\section{Dividing a fixed exposure time: limits and scaling}

\subsection{Model and optimum}

Let $\theta$ be the fraction of silicon surface sites that are chlorinated. Half-cycle A is a chlorine exposure of duration $t_A$, and half-cycle B is an ion exposure of duration $t_B$. The premises are first-order kinetics with constant coefficients:
\begin{equation}
\text{A: }\ \frac{d\theta}{dt}=\frac{1-\theta}{\tau_A},\qquad
\text{B: }\ \frac{d\theta}{dt}=-\frac{\theta}{\tau_B}.
\end{equation}
Ions remove chlorinated sites and leave bare silicon in place. Purges leave $\theta$ unchanged and are not counted in the exposure time. Removal of a complete chlorinated layer lowers the surface by $d_0$, so the etch per cycle is $\mathrm{EPC}=d_0(\theta_1-\theta_0)$, where $\theta_1$ and $\theta_0$ are the coverages after A and after B.

Write $a=t_A/\tau_A$ and $b=t_B/\tau_B$. In the periodic steady state
\begin{equation}
\theta_1=1-(1-\theta_0)e^{-a},\qquad \theta_0=\theta_1e^{-b}.
\end{equation}
Eliminating $\theta_0$ gives $\theta_1=(1-e^{-a})/(1-e^{-a-b})$, and hence the reduced yield
\begin{equation}
G\equiv\frac{\mathrm{EPC}}{d_0}=\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-a-b}}
=\frac{2}{\coth(a/2)+\coth(b/2)} .
\label{eq:G}
\end{equation}

Now fix $T=t_A+t_B$. Maximizing $G$ means minimizing the sum of hyperbolic cotangents. With $t_B=T-t_A$, its derivative is
\begin{equation}
\frac{d}{dt_A}\left(\coth\frac a2+\coth\frac b2\right)
=-\frac{1}{2\tau_A\sinh^2(a/2)}+\frac{1}{2\tau_B\sinh^2(b/2)} .
\end{equation}
Setting it to zero yields
\begin{equation}
\tau_A\sinh^2\frac{t_A}{2\tau_A}=\tau_B\sinh^2\frac{t_B}{2\tau_B}.
\label{eq:opt}
\end{equation}
Since $\coth$ is strictly convex for positive argument and the sum diverges at both ends of $0<t_A<T$, this stationary point is the unique maximum of $G$.

\subsection{Dimensional analysis and bounds}

The six quantities $\mathrm{EPC},d_0,t_A,t_B,\tau_A,\tau_B$ contain two dimensions, length and time, and so form four independent groups: $G$, $a$, $b$ and
\begin{equation}
r=\tau_A/\tau_B .
\end{equation}
Equation~\eqref{eq:G} shows that $G$ depends on $a$ and $b$ alone. At the optimum, two groups remain free, $r$ and one reduced cycle time. Multiplying $T,\tau_A,\tau_B$ by a common factor therefore leaves the optimal ratio $t_A/t_B$ and the yield unchanged. Exchanging the labels A and B maps $r$ to $1/r$, so it suffices to study $r\ge1$.

For $r>1$ the optimal ratio is bounded at every $T$. Condition~\eqref{eq:opt} reads $\sinh(b/2)=\sqrt r\,\sinh(a/2)$, which implies $b>a$. Because $\sinh(u)/u$ increases with $u>0$, it also implies $b/a<\sqrt r$. With $t_A/t_B=ra/b$,
\begin{equation}
\sqrt r<\frac{t_A}{t_B}<r .
\label{eq:bounds}
\end{equation}
The two bounds are the short-cycle and long-cycle limits, as the next two expansions show.

\subsection{Short cycles}

Let $a,b\ll1$ and define
\begin{equation}
T_y=(\sqrt{\tau_A}+\sqrt{\tau_B})^2 .
\end{equation}
The leading form of \eqref{eq:opt} is $t_A^2/\tau_A=t_B^2/\tau_B$, so $t_A/t_B=\sqrt r$. This gives $a^2=T^2/(\tau_AT_y)$ and $b^2=T^2/(\tau_BT_y)$. Keeping the cubic term of $\sinh$,
\begin{equation}
\frac{t_A}{t_B}=\sqrt r\left[1+\frac{b^2-a^2}{24}+\dots\right]
=\sqrt r\left[1+\frac{T^2}{24\,\tau_A\tau_B}\,\frac{\sqrt r-1}{\sqrt r+1}+O(T^4)\right].
\label{eq:shortratio}
\end{equation}

For the yield, $\coth u=1/u+u/3+\dots$ gives $1/G=1/a+1/b+(a+b)/12+\dots$. The minimum is stationary, so the correction may be evaluated at the leading division, where $a+b=T/\sqrt{\tau_A\tau_B}$:
\begin{equation}
G=\frac{T}{T_y}\left[1-\frac{T^2}{12\,T_y\sqrt{\tau_A\tau_B}}+O(T^4)\right].
\label{eq:shortG}
\end{equation}

Two simpler divisions serve as a comparison. Equal times, $t_A=t_B$, and proportional times, $t_A/t_B=r$, both give $G\simeq T/[2(\tau_A+\tau_B)]$ at short $T$. The optimum exceeds either by the factor
\begin{equation}
\frac{2(\tau_A+\tau_B)}{T_y}=\frac{2(1+r)}{(1+\sqrt r)^2},
\label{eq:gain}
\end{equation}
which is 1 at $r=1$ and tends to 2 as $r\to\infty$.

The limit $\tau_A\to\infty$ at fixed $T$ and $\tau_B$ also belongs to this regime, since both $a$ and $b=T/\sqrt{\tau_BT_y}$ then tend to zero.

\subsection{Long cycles}

Let $T\to\infty$ at fixed $r$. By \eqref{eq:bounds} both $a$ and $b$ grow without bound. Taking the logarithm of \eqref{eq:opt} gives
\begin{equation}
b-a=\ln r+2\ln\frac{1-e^{-a}}{1-e^{-b}} .
\end{equation}
The last term vanishes exponentially. Combining $b-a=\ln r$ with $\tau_Aa+\tau_Bb=T$, and writing $\Sigma=\tau_A+\tau_B$,
\begin{equation}
t_A=\frac{\tau_A}{\Sigma}\,(T-\tau_B\ln r),\qquad
t_B=\frac{\tau_B}{\Sigma}\,(T+\tau_A\ln r),
\label{eq:long}
\end{equation}
\begin{equation}
\frac{t_A}{t_B}=r\left[1-\frac{\Sigma\ln r}{T}+O(T^{-2})\right].
\end{equation}
The ratio approaches $r$ algebraically. The slower half-cycle gives up a time $(\tau_A\tau_B/\Sigma)\ln r$ relative to the proportional division, and this shift does not shrink as $T$ grows.

The yield approaches saturation exponentially. From \eqref{eq:G}, $1-G\simeq e^{-a}+e^{-b}$, and \eqref{eq:long} gives
\begin{equation}
1-G\simeq C(r)\,e^{-T/\Sigma},\qquad C(r)=(1+r)\,r^{-r/(1+r)} .
\label{eq:deficit}
\end{equation}
The proportional division has $a=b=T/\Sigma$, hence $G=\tanh[T/(2\Sigma)]$ and $1-G\simeq2e^{-T/\Sigma}$. Its deficit exceeds the optimal one by the factor $2/C(r)$, although the two ratios $t_A/t_B$ share the same limit.

\subsection{Nearly equal time constants}

Put $r=e^{\delta}$ with $|\delta|\ll1$ and $\tau=\sqrt{\tau_A\tau_B}$. At $\delta=0$ symmetry gives $t_A=t_B=T/2$. Let $t_A=T/2+s$. To first order in $\delta$,
\begin{equation}
a-b=\frac{2s}{\tau}-\frac{T\delta}{2\tau},\qquad
\frac{a-b}{2}\coth\frac{T}{4\tau}=-\frac{\delta}{2},
\end{equation}
where the second relation is the linearized logarithm of \eqref{eq:opt}. Solving for $s$ and using $\ln(t_A/t_B)\simeq4s/T$,
\begin{equation}
\frac{t_A}{t_B}\simeq r^{\,n},\qquad n=1-\frac{2\tau}{T}\tanh\frac{T}{4\tau}.
\label{eq:n}
\end{equation}
The exponent rises from $1/2$ at short $T$ to $1$ at long $T$. It passes the midpoint $3/4$ at $T=7.66\,\tau$, the root of $\tanh z=z/2$ with $z=T/(4\tau)$.

\subsection{Slow chlorination and fast removal}

For $r\gg1$ the short-cycle and long-cycle regimes are separated by an intermediate one. Two limits describe it.

\paragraph{Fixed $x=T/\sqrt{\tau_A\tau_B}$.} The time constraint reads $a=x/\sqrt r-b/r$, so $a$ is small while $b$ is of order one. Condition~\eqref{eq:opt} becomes $\sinh(b/2)=x/2-b/(2\sqrt r)+O(1/r)$. Expanding about the leading solution,
\begin{equation}
t_B=2\tau_B\,\mathrm{arsinh}\frac x2\left[1-\frac{1}{\sqrt{r(1+x^2/4)}}+O(1/r)\right].
\label{eq:mid}
\end{equation}
The leading removal time is $\tau_Bx$ for $x\ll1$ and $2\tau_B\ln x$ for $x\gg1$. The change from linear to logarithmic growth is placed where the argument of arsinh is one:
\begin{equation}
T_x=2\sqrt{\tau_A\tau_B}.
\end{equation}
Inserting $a$ and $b$ in \eqref{eq:G} gives
\begin{equation}
G=\frac{x}{\sqrt r}-\frac1r\left[2\,\mathrm{arsinh}\frac x2+x\sqrt{1+\frac{x^2}{4}}\right]+O(r^{-3/2}).
\end{equation}
The leading term is $T/\tau_A$ on both sides of $T_x$. This crossover thus changes the division of time while leaving the leading yield linear in $T$.

\paragraph{Fixed $y=T/\tau_A$.} Now $b$ is large, and \eqref{eq:opt} gives $b\simeq L$ with $L=\ln[4r\sinh^2(y/2)]$. Chlorination loses the time $\tau_BL$, which lowers $G$ by $e^{-y}L/r$. Incomplete removal lowers it by $e^{-L}(1-e^{-y})^2=e^{-y}/r$. Therefore
\begin{equation}
G=1-e^{-y}-\frac{e^{-y}}{r}\,(1+L)+o(1/r).
\label{eq:wide}
\end{equation}
This is also the limit $\tau_B\to0$ at fixed $T$ and $\tau_A$: the yield becomes that of chlorination alone, and $t_B$ vanishes as $\tau_B\ln(1/\tau_B)$.

\subsection{Where the crossovers lie}

The yield changes from linear growth to saturation where the asymptotes $T/T_y$ and 1 meet, at $T=T_y$. The approach of the time ratio to its long-cycle limit $r$ is marked by the cycle time $T_h$ at which $t_A/t_B=r/2$, that is, $b=2a$. Condition~\eqref{eq:opt} then reduces to $2\cosh(a/2)=\sqrt r$, which has a positive solution for $r>4$:
\begin{equation}
T_h=2(\tau_A+2\tau_B)\,\mathrm{arcosh}\frac{\sqrt r}{2}
=(\tau_A+2\tau_B)\left[\ln r-\frac2r+O(r^{-2})\right].
\end{equation}
For $r\gg1$, $T_x$, $T_y$ and $T_h$ scale as $2\tau_A/\sqrt r$, $\tau_A$ and $\tau_A\ln r$.

\subsection{Numbers for a silicon model}

Consider a model silicon surface with assumed parameters $\tau_A=8$ s for chlorination, $\tau_B=0.5$ s for ion removal and $d_0=0.5$ nm. The numbers below belong to this model. Here $r=16$, and the crossovers are $T_x=4$ s, $T_y=12.5$ s and $T_h=23.7$ s. Table~\ref{tab:split} lists numerical solutions of \eqref{eq:opt}; the last column is the etch per cycle for $t_A/t_B=r$.

\begin{table}[h]
\centering
\caption{Optimal division of the exposure time in the silicon model.}
\label{tab:split}
\begin{tabular}{cccccc}
\hline
$T$ (s) & $t_A$ (s) & $t_B$ (s) & $t_A/t_B$ & EPC, optimal (nm) & EPC, proportional (nm)\\
\hline
1 & 0.801 & 0.199 & 4.02 & 0.0399 & 0.0294\\
4 & 3.25 & 0.747 & 4.35 & 0.1523 & 0.1155\\
12 & 10.3 & 1.73 & 5.92 & 0.3532 & 0.3040\\
24 & 21.3 & 2.65 & 8.04 & 0.4632 & 0.4439\\
60 & 55.2 & 4.83 & 11.4 & 0.4995 & 0.4991\\
\hline
\end{tabular}
\end{table}

The limiting ratios are $\sqrt r=4$ and $r=16$, and the tabulated ratios lie between them. In the short-cycle limit, \eqref{eq:gain} gives a gain of 1.36 over the proportional division. At $T=4$ s, \eqref{eq:mid} with its correction gives $t_B=0.726$ s, against 0.747 s from the full condition. At $T=60$ s, \eqref{eq:long} gives $t_B=4.83$ s, against 4.83 s. In the long-cycle limit the proportional division leaves a deficit 1.60 times the optimal one, and the optimum moves 1.30 s from chlorination to ion removal relative to it.

The optimal time ratio leaves its lower bound $\sqrt r$ as the exposure time grows and approaches its upper bound $r$ only slowly, remaining clearly below it at $T=60$ s. The plot shows $t_A/t_B$ from the full condition \eqref{eq:opt} against $T$, with $\tau_A=8$ s and $\tau_B=0.5$ s held fixed.

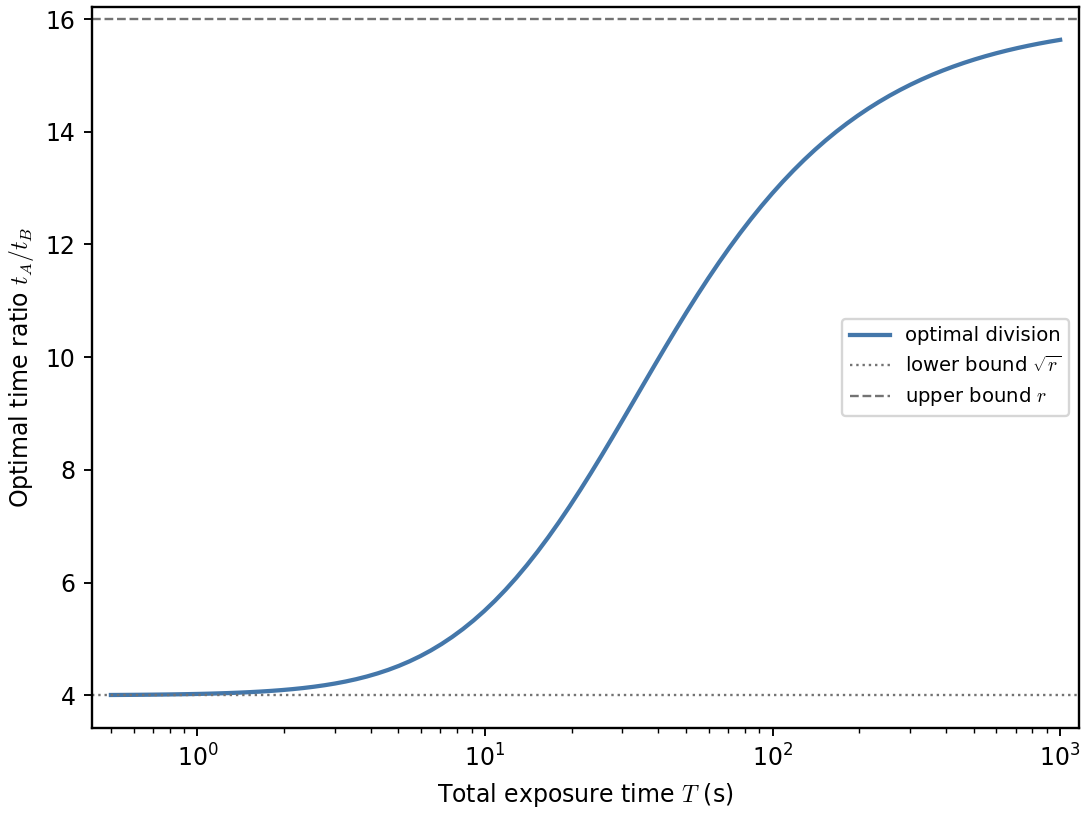

